# How weak must spin–orbit coupling be? The doublet splittings of As I 4p³

The configuration 4p³ of neutral arsenic has three terms, ⁴S, ²D and ²P. In second-order perturbation theory the two doublets split by

$$E(^2D_{5/2})-E(^2D_{3/2})=\frac{5\zeta^2}{24F_2},\qquad E(^2P_{3/2})-E(^2P_{1/2})=\frac{11\zeta^2}{40F_2}.$$

Both formulas assume that spin–orbit coupling shifts the levels little compared with the distances between the terms. The steps below locate this assumption, derive the first correction when it is dropped, and evaluate that correction for a model 4p³ shell.

## Premises and conventions

- The states are those of one configuration p³. Closed shells add a common constant to all its levels.
- The electrons repel each other by the Coulomb interaction, described by the Slater integrals $F_0$ and $F_2=F^2/25$, with $F_2>0$.
- The spin–orbit operator is $V=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i$, with $\mathbf l$ and $\mathbf s$ in units of $\hbar$ and $\zeta>0$. Other magnetic interactions are left out.
- Energies are counted from the unperturbed ²P term.

A Slater determinant is written by its orbitals $m$ and spins, for example $|1^+,0^+,-1^+\rangle$.

## Step 1: the term energies

Two p electrons in orbitals $m$ and $m'$ have the direct energy $F_0+q_mq_{m'}F_2$, with $q_{\pm1}=-1$ and $q_0=2$. If their spins are parallel, an exchange energy is subtracted: $3F_2$ for the orbitals $\pm1$ and $0$, and $6F_2$ for $1$ and $-1$. Four determinants have the total projection $M=3/2$:

| Determinant | Direct part, $F_2$ | Exchange part, $F_2$ | Sum, $F_2$ |
|---|---|---|---|
| $A=\lvert 1^+,0^+,-1^+\rangle$ | −3 | −12 | −15 |
| $B=\lvert 1^+,1^-,-1^+\rangle$ | 3 | −6 | −3 |
| $C=\lvert 1^+,0^+,0^-\rangle$ | 0 | −3 | −3 |
| $G=\lvert 1^+,1^-,0^-\rangle$ | −3 | −3 | −6 |

Each also contains $3F_0$. $A$ belongs to ⁴S, and $G$, with $M_L=2$, belongs to ²D. $B$ and $C$ span the states with $M_L=1$ and $M_S=1/2$, which contain one ²D and one ²P state. Their diagonal sum, $-6F_2$, therefore equals $E(^2D)+E(^2P)$. Since $E(^2D)=-6F_2$, the ²P energy is zero on this scale. The terms lie at

$$E(^4S)=-15F_2,\qquad E(^2D)=-6F_2,\qquad E(^2P)=0.$$

## Step 2: the spin–orbit couplings

Use $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$. Acting on $A$, the diagonal parts cancel and the ladder parts give

$$VA=\frac{\zeta}{\sqrt2}(B+C).$$

The operator $V$ is a vector in orbital space, so it takes $L=0$ to $L=1$. The normalized state $P=(B+C)/\sqrt2$ is therefore the ²P state with $M_L=1$ and $M_S=1/2$, and ⁴S couples to it with strength $\zeta$. There is no coupling between ⁴S and ²D.

The orthogonal state $D'=(B-C)/\sqrt2$ belongs to ²D. The diagonal elements of $V$ are $-\zeta/2$ for $B$ and $+\zeta/2$ for $C$, and both determinants couple to $G$ with $\zeta/\sqrt2$. Hence

$$VP=\zeta A+\zeta\left(G-\tfrac12D'\right).$$

$P$ has $J=3/2$, and $V$ conserves $J$, so the bracket is the ²D₃/₂ state times its length $\sqrt{1+1/4}=\sqrt5/2$. With suitable phases the couplings are

$$\langle{}^4S|V|{}^2P\rangle=\zeta,\qquad \langle{}^2D|V|{}^2P\rangle=\frac{\sqrt5}{2}\zeta\qquad (J=3/2).$$

The diagonal elements vanish. For ²D this follows because $V$ has no matrix elements within the pair $D'$, $G$. For ²P, $\langle P|V|P\rangle=0$. Within a term $V$ is proportional to $\mathbf L\cdot\mathbf S$, whose mean value in $P$ is $1/2$, so the constant of proportionality is zero and ²P₁/₂ has no first-order shift either.

The levels ²D₅/₂ and ²P₁/₂ are each the only level of the configuration with their $J$. They stay at $-6F_2$ and $0$ for any $\zeta$. Each splitting is thus set by the shift of its $J=3/2$ member.

## Step 3: where the assumption enters

Let $x=E/F_2$ and $z=\zeta/F_2$. For amplitudes $a$, $b$, $c$ of ⁴S, ²D and ²P, the eigenvalue equations for $J=3/2$ are

$$(x+15)a=zc,\qquad (x+6)b=\tfrac{\sqrt5}{2}zc,\qquad xc=za+\tfrac{\sqrt5}{2}zb.$$

Eliminating $a$ and $b$ gives

$$x=\frac{z^2}{x+15}+\frac{5z^2}{4(x+6)}. \tag{1}$$

No weak-coupling assumption has been made so far. The unknown energy $x$ stands in the denominators, and this is where the assumption enters.

**For ²P₃/₂**, replace $x$ on the right by its unperturbed value 0. Then

$$x\approx z^2\left(\frac1{15}+\frac5{24}\right)=\frac{11}{40}z^2,$$

which is the second-order ²P splitting in units of $F_2$.

**For ²D₃/₂**, first rewrite equation (1) as

$$x+6=\frac{5z^2/4}{x-z^2/(x+15)}. \tag{2}$$

Replace $x$ in the denominator by $-6$ and drop the term in $z^2$ there. The level moves by $-5z^2/24$, while ²D₅/₂ stays in place. This is the second-order ²D splitting.

The assumption is therefore a statement about denominators: the term distances are taken as if spin–orbit coupling had not changed them.

## Step 4: the first correction

Equation (1) contains $z$ only as $z^2$. The first correction to a shift of order $z^2$ is therefore of order $z^4$, and there is no third-order term.

**²P.** Put the second-order shift $x=11z^2/40$ into the denominators of equation (1) and expand:

$$x=\frac{11}{40}z^2-\frac{11}{40}z^4\left(\frac1{15^2}+\frac{5}{4\cdot 6^2}\right)+O(z^6).$$

Adding the two fractions in the bracket gives

$$E(^2P_{3/2})-E(^2P_{1/2})=\frac{11\zeta^2}{40F_2}\left[1-\frac{47}{1200}\frac{\zeta^2}{F_2^2}+O(z^4)\right]. \tag{3}$$

**²D.** Put $x=-6-5z^2/24$ into the denominator of equation (2) and keep terms up to $z^2$:

$$x-\frac{z^2}{x+15}\approx-6-\frac{5z^2}{24}-\frac{z^2}{9}=-6\left(1+\frac{23}{432}z^2\right).$$

It follows that

$$E(^2D_{5/2})-E(^2D_{3/2})=\frac{5\zeta^2}{24F_2}\left[1-\frac{23}{432}\frac{\zeta^2}{F_2^2}+O(z^4)\right]. \tag{4}$$

Both corrections are negative. ²P₃/₂ moves up, away from the two levels that repel it, and the wider distances weaken the repulsion. ²D₃/₂ moves down, away from ²P. In addition, the coupling to ⁴S raises the effective ²P energy in equation (2) by $z^2/9$, which widens the same gap further.

## Step 5: the size in a model 4p³ shell

Take a model shell with the assumed parameters $\zeta=$ 170 meV and $F_2=$ 150 meV. The numbers below belong to this model and are not measured properties of arsenic.

The ratio $\zeta/F_2$ is 1.13, which is larger than one. The comparison that matters is between a coupling and the gap it acts across. For ²D and ²P the coupling $\sqrt5\,\zeta/2$ is 190 meV and the gap $6F_2$ is 900 meV.

| Splitting, in meV | ²D | ²P |
|---|---|---|
| Second order | 40.1 | 53.0 |
| First correction | −2.74 | −2.67 |
| Second order plus correction | 37.4 | 50.3 |
| Numerical diagonalization | 37.6 | 50.6 |

The first correction lowers the ²D splitting by 6.8 percent and the ²P splitting by 5.0 percent. The last row comes from diagonalizing the full matrix of the four determinants. In both columns the correction removes more than seven eighths of the error of the second-order formula.

$\zeta$ is varied in the figure at fixed $F_2=$ 150 meV, and each splitting is divided by its second-order value. The diagonalized splittings fall increasingly below the second-order line, ²D further than ²P. The first correction follows them closely at small $\zeta$ and overestimates the reduction at large $\zeta$.

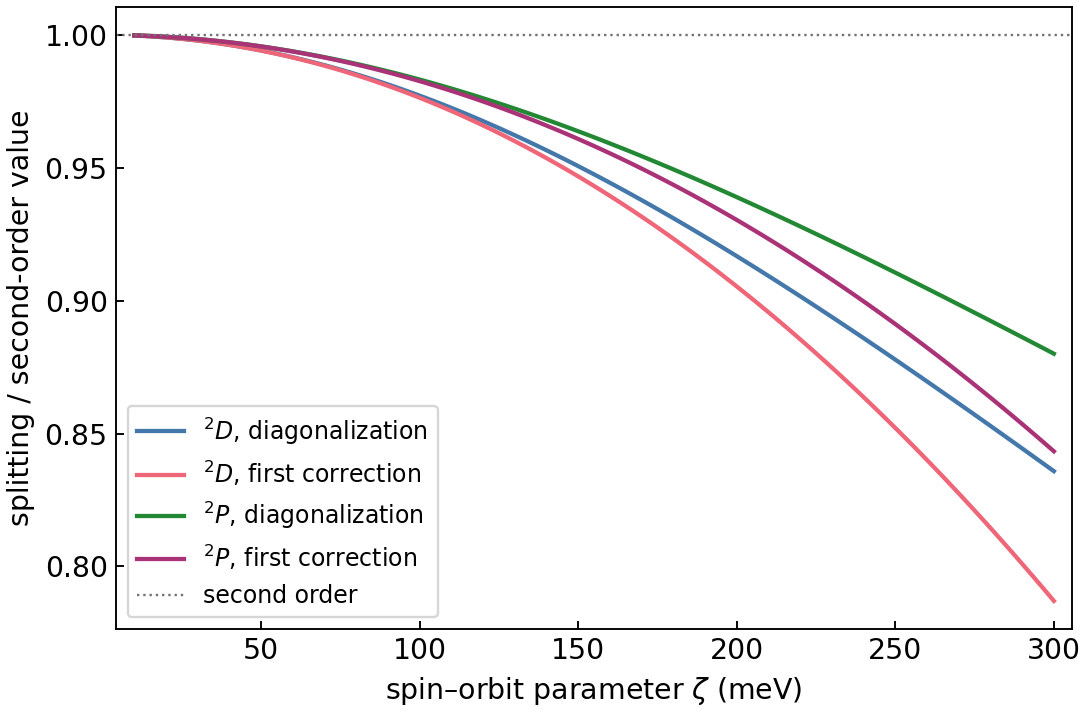

Equation (4) also gives a criterion for other parameters. The first correction to the ²D splitting reaches one tenth of the second-order value at $\zeta/F_2=$ 1.37. For ²P, equation (3) puts the same point at 1.60.

## Two consequences for reading a spectrum

**The ratio of the splittings.** In second order the ²P splitting divided by the ²D splitting is $33/25$, whatever the parameters. Dividing equation (3) by equation (4) gives

$$\frac{\Delta_P}{\Delta_D}=\frac{33}{25}\left[1+\frac{19}{1350}\frac{\zeta^2}{F_2^2}+O(z^4)\right].$$

The two corrections partly cancel. In the model the ratio changes from 1.32 to 1.344, and the diagonalization gives 1.343.

**The value of ζ.** Suppose $F_2$ is known and $\zeta$ is to be found from the ²D splitting $\Delta_D$. Inverting the second-order formula gives

$$\zeta_0=\sqrt{\frac{24F_2\Delta_D}{5}}.$$

By equation (4) this estimate is too low when the coupling is weak enough for the first correction to dominate the rest. Solving equation (4) to the same order gives the improved value

$$\zeta\approx\zeta_0\left(1+\frac{23}{864}\frac{\zeta_0^2}{F_2^2}\right).$$

As a test, use the diagonalized model splitting as the reading. The second-order inversion returns 164.6 meV and the improved formula 169.9 meV, against the value of 170 meV that was put in.